# Appendix: How the two-substrate determination of film modulus and expansion responds to changes

## Premises and sign convention

A film is bonded to a substrate so much thicker that the substrate keeps its free thermal expansion. Tensile stress and extension are positive, and $1\ \mathrm{ppm}=10^{-6}$. The film is laterally uniform, its stress is equi-biaxial, and its free surface carries no normal stress. Strains are small, the response is linear elastic, and neither plastic flow, creep nor a reaction takes place during the temperature cycle. The linear expansion coefficients are $\alpha_s$ for the substrate and $\alpha_f$ for the film, both isotropic in the plane.

On heating by $dT$ the bonded film is extended by $\alpha_s\,dT$, whereas free it would extend by $\alpha_f\,dT$. The difference is elastic strain. With a biaxial modulus $M$ that does not depend on temperature, the thermoelastic slope is

$$s\equiv\frac{d\sigma}{dT}=M(\alpha_s-\alpha_f).$$

For the same film on substrates 1 and 2, with $\alpha_1\neq\alpha_2$,

$$s_1=M(\alpha_1-\alpha_f),\qquad s_2=M(\alpha_2-\alpha_f).$$

Subtraction removes $\alpha_f$ and gives the modulus. Inserting it into $\alpha_f=\alpha_1-s_1/M$ gives the expansion coefficient:

$$M=\frac{s_1-s_2}{\alpha_1-\alpha_2},\qquad \alpha_f=\frac{s_1\alpha_2-s_2\alpha_1}{s_1-s_2}.$$

Thus $s$ is a straight line as a function of $\alpha_s$. Its gradient is $M$, and it crosses zero at $\alpha_s=\alpha_f$. Each prediction below follows from how a change moves the two points that define this line. A hat marks a value deduced from the two slopes with these formulas: $\hat M$ and $\hat\alpha_f$.

## Reference system

The film is TiN with its (001) planes parallel to the surface. Substrate 1 is silicon, with $\alpha_1$ = 2.6 ppm/K at 293 K (compiled value, Kaye and Laby Online). Substrate 2 is a model oxide wafer in the role of sapphire, with an assumed $\alpha_2$ = 6 ppm/K. The film expansion is an assumed $\alpha_f$ = 9 ppm/K. All slopes are taken at 293 K.

The elastic constants of TiN are $C_{11}$ = 625 GPa, $C_{12}$ = 165 GPa and $C_{44}$ = 163 GPa (compiled values, X. Wang et al. 2016, temperature not stated). The model uses them at 293 K. For an in-plane strain $e$ on (001), zero normal stress requires the normal strain $e_n=-2C_{12}e/C_{11}$. The in-plane stress $(C_{11}+C_{12})e+C_{12}e_n$ then gives

$$M_{001}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

This is 703 GPa. The reference slopes are $s_1$ = −4.50 MPa/K and $s_2$ = −2.11 MPa/K. Both are negative because the film expands more than either substrate. These slopes, and all results below that use the assumed parameters, belong to the model.

**Question.** One condition of this system is changed at a time. In which direction, and by how much, do the slopes, $\hat M$ and $\hat\alpha_f$ respond?

## Change 1: a second substrate that expands more than the film

The oxide wafer is replaced by a model wafer with an assumed expansion $\alpha_3$ = 12 ppm/K.

**Reasoning.** On heating, the new substrate stretches the film, so the second slope becomes positive. Since $\alpha_3$ lies as far above $\alpha_f$ as $\alpha_2$ lies below it, the slope keeps its magnitude and reverses its sign. The film is the same, so the new point lies on the old line, and $\hat M$ and $\hat\alpha_f$ stay as they were. The two points are farther apart, so an error in one slope tilts the line less.

**Calculation.** The new slope is $M_{001}(\alpha_3-\alpha_f)$ = 2.11 MPa/K. The formulas return $\hat M$ = 703 GPa and $\hat\alpha_f$ = 9 ppm/K.

Now let the second slope be read too high by $\delta$ = 0.1 MPa/K. In the reference pair,

$$\hat M-M=\frac{-\delta}{\alpha_1-\alpha_2}=\frac{\delta}{\alpha_2-\alpha_1}.$$

The modulus comes out too high by 29.4 GPa. With $\alpha_3$ in place of $\alpha_2$ the excess is 10.6 GPa. The ratio of the two errors is the inverse ratio of the expansion differences.

## Change 2: a film thickness entered too large

Wafer curvature gives the force per width $\sigma h$ through Stoney's relation, which holds for a thin film on a linear elastic substrate. The stress follows on division by the film thickness $h$, which is treated as constant during the cycle. For both films the entered thickness is now too large by the fraction $\eta$ = 5 percent, while the force per width is correct.

**Reasoning.** Both slopes shrink in magnitude by the same factor. The gradient of the line shrinks by that factor too, so $\hat M$ is too low by slightly less than $\eta$. A common factor does not move a zero, so $\hat\alpha_f$ is unaffected.

**Calculation.** Each slope is divided by $1+\eta$, and hence

$$\hat M=\frac{M}{1+\eta},\qquad \hat\alpha_f=\alpha_f.$$

The deduced modulus is 669 GPa, a reduction of 4.76 percent. The deduced expansion remains 9 ppm/K.

## Change 3: (111) orientation on the oxide wafer

The film on silicon keeps its (001) orientation, but the film on the oxide wafer now has (111) planes parallel to the surface. The evaluation still treats the two as the same film. The expansion of a cubic crystal is isotropic, so $\alpha_f$ is common to both orientations. The modulus is not.

For (111), let $B=C_{11}+2C_{12}$. In the cubic axes each diagonal strain is $(2e+e_n)/3$ and each off-diagonal tensor strain is $(e_n-e)/3$. The normal and in-plane stresses are therefore

$$\sigma_n=\tfrac13\left[B(2e+e_n)+4C_{44}(e_n-e)\right],$$

$$\sigma=\tfrac13\left[B(2e+e_n)-2C_{44}(e_n-e)\right].$$

Setting $\sigma_n=0$ gives $\sigma=2C_{44}(e-e_n)$ and $e-e_n=3Be/(B+4C_{44})$, so that

$$M_{111}=\frac{6C_{44}B}{B+4C_{44}}.$$

This is 581 GPa. The ratio $r=M_{111}/M_{001}$ is 0.827, so the (111) film is the more compliant one.

**Reasoning.** The compliant film has a less negative slope on the oxide wafer. The right-hand point of the line rises, while the point for silicon stays. The line becomes steeper, so $\hat M$ increases although a softer film was introduced. A steeper line through the fixed silicon point reaches zero sooner, so $\hat\alpha_f$ decreases. The size of the effect is set by the lost slope magnitude, $(1-r)|s_2|$, divided by $\alpha_2-\alpha_1$.

**Calculation.** Replacing $s_2$ by $rs_2$ gives

$$\frac{\hat M}{M_{001}}=1+(1-r)\frac{\alpha_f-\alpha_2}{\alpha_2-\alpha_1},$$

$$\hat\alpha_f=\alpha_1+(\alpha_f-\alpha_1)\frac{M_{001}}{\hat M}.$$

The second slope is now −1.74 MPa/K. The deduced values are $\hat M$ = 810 GPa and $\hat\alpha_f$ = 8.15 ppm/K. The deduced modulus exceeds the moduli of both films, so it is not an average of the two.

## Change 4: (111) orientation on silicon instead

The orientations are exchanged: (111) on silicon and (001) on the oxide wafer.

**Reasoning.** Now the left-hand point rises and the right-hand point stays. The line becomes flatter, so $\hat M$ decreases. As long as its gradient remains positive, the flatter line through the fixed oxide point reaches zero later, and $\hat\alpha_f$ increases. The shift in $\hat M$ is larger than in Change 3, because the same fraction $1-r$ is taken from the larger slope magnitude $|s_1|$.

**Calculation.** Replacing $s_1$ by $rs_1$ gives

$$\frac{\hat M}{M_{001}}=1-(1-r)\frac{\alpha_f-\alpha_1}{\alpha_2-\alpha_1},$$

$$\hat\alpha_f=\alpha_2+(\alpha_f-\alpha_2)\frac{M_{001}}{\hat M}.$$

The first slope is −3.72 MPa/K, and the deduced values are $\hat M$ = 474 GPa and $\hat\alpha_f$ = 10.5 ppm/K. Subtracting $M_{111}=rM_{001}$ from the deduced modulus shows where it lies:

$$\hat M-M_{111}=-(1-r)M_{001}\frac{\alpha_f-\alpha_2}{\alpha_2-\alpha_1}.$$

For $r<1$ and $\alpha_1<\alpha_2<\alpha_f$ this is negative. The deduced modulus is then below that of the softer film.

The substrate expansion $\alpha_s$ is varied along the lines drawn through the two slopes for the reference pair, Change 3 and Change 4, with $\alpha_f$ = 9 ppm/K, $M_{001}$ = 703 GPa and $M_{111}$ = 581 GPa held fixed. With the (111) film on the oxide wafer the line pivots about the silicon point, becomes steeper and reaches zero below $\alpha_f$. With the (111) film on silicon it pivots about the oxide point, becomes flatter and reaches zero above $\alpha_f$.

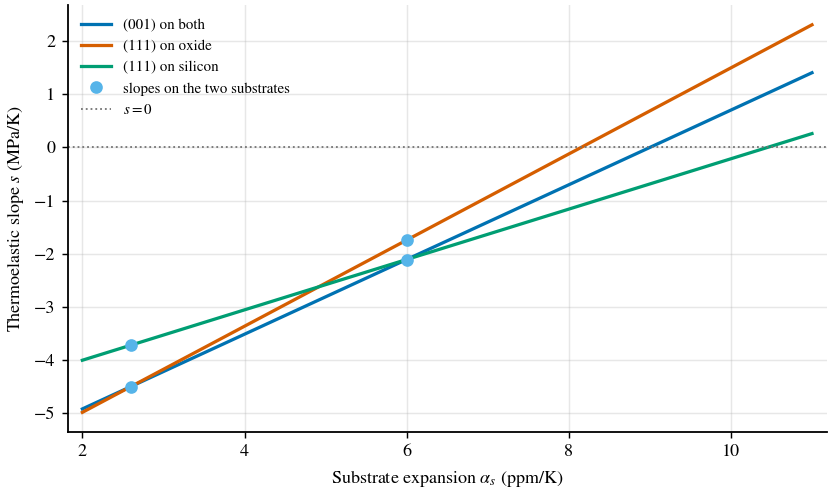

## Change 5: a compressed film that softens on heating

Both films are again (001). Growth has left the same elastic strain $e_0$ in both at the temperature $T_0$ = 293 K. It is compressive, with an assumed magnitude of 0.4 percent. The modulus now falls with temperature as $M(T)=M_{001}[1-\beta(T-T_0)]$, with an assumed $\beta$ = 100 ppm/K.

**Reasoning.** Softening reduces the magnitude of the compressive stress at a given strain. This adds a positive contribution to the slope, and it is equal on both substrates. The line moves upward without tilting, so $\hat M$ is unchanged and $\hat\alpha_f$ decreases. The decrease is the product $\beta|e_0|$, because the upward shift $\beta M_{001}|e_0|$ is divided by the gradient $M_{001}$.

**Calculation.** The stress is

$$\sigma(T)=M(T)\left[e_0+(\alpha_s-\alpha_f)(T-T_0)\right].$$

Its derivative at $T_0$ is

$$s=M_{001}(\alpha_s-\alpha_f-\beta e_0).$$

Comparison with the original line gives $\hat M=M_{001}$ and $\hat\alpha_f=\alpha_f+\beta e_0$, with $e_0<0$. Both slopes rise by 0.281 MPa/K. The deduced modulus is 703 GPa, and the deduced expansion is 8.60 ppm/K, lower than $\alpha_f$ by 0.400 ppm/K.

## Summary of the responses

| Condition | $s_1$ (MPa/K) | Second slope (MPa/K) | $\hat M$ (GPa) | $\hat\alpha_f$ (ppm/K) |
|---|---:|---:|---:|---:|
| Reference | −4.50 | −2.11 | 703 | 9 |
| 1. Second substrate of larger expansion | −4.50 | 2.11 | 703 | 9 |
| 2. Both thicknesses entered too large | −4.28 | −2.01 | 669 | 9 |
| 3. (111) film on oxide | −4.50 | −1.74 | 810 | 8.15 |
| 4. (111) film on silicon | −3.72 | −2.11 | 474 | 10.5 |
| 5. Softening under compression | −4.22 | −1.83 | 703 | 8.60 |

A common factor in both slopes changes the deduced modulus and leaves the deduced expansion. A common added term does the reverse. A factor that acts on one nonzero slope changes the gradient of the line and therefore the deduced modulus. Two slopes determine two unknowns and leave no equation to test whether the films are the same, so Changes 3 and 4 cannot be recognised from the two slopes alone.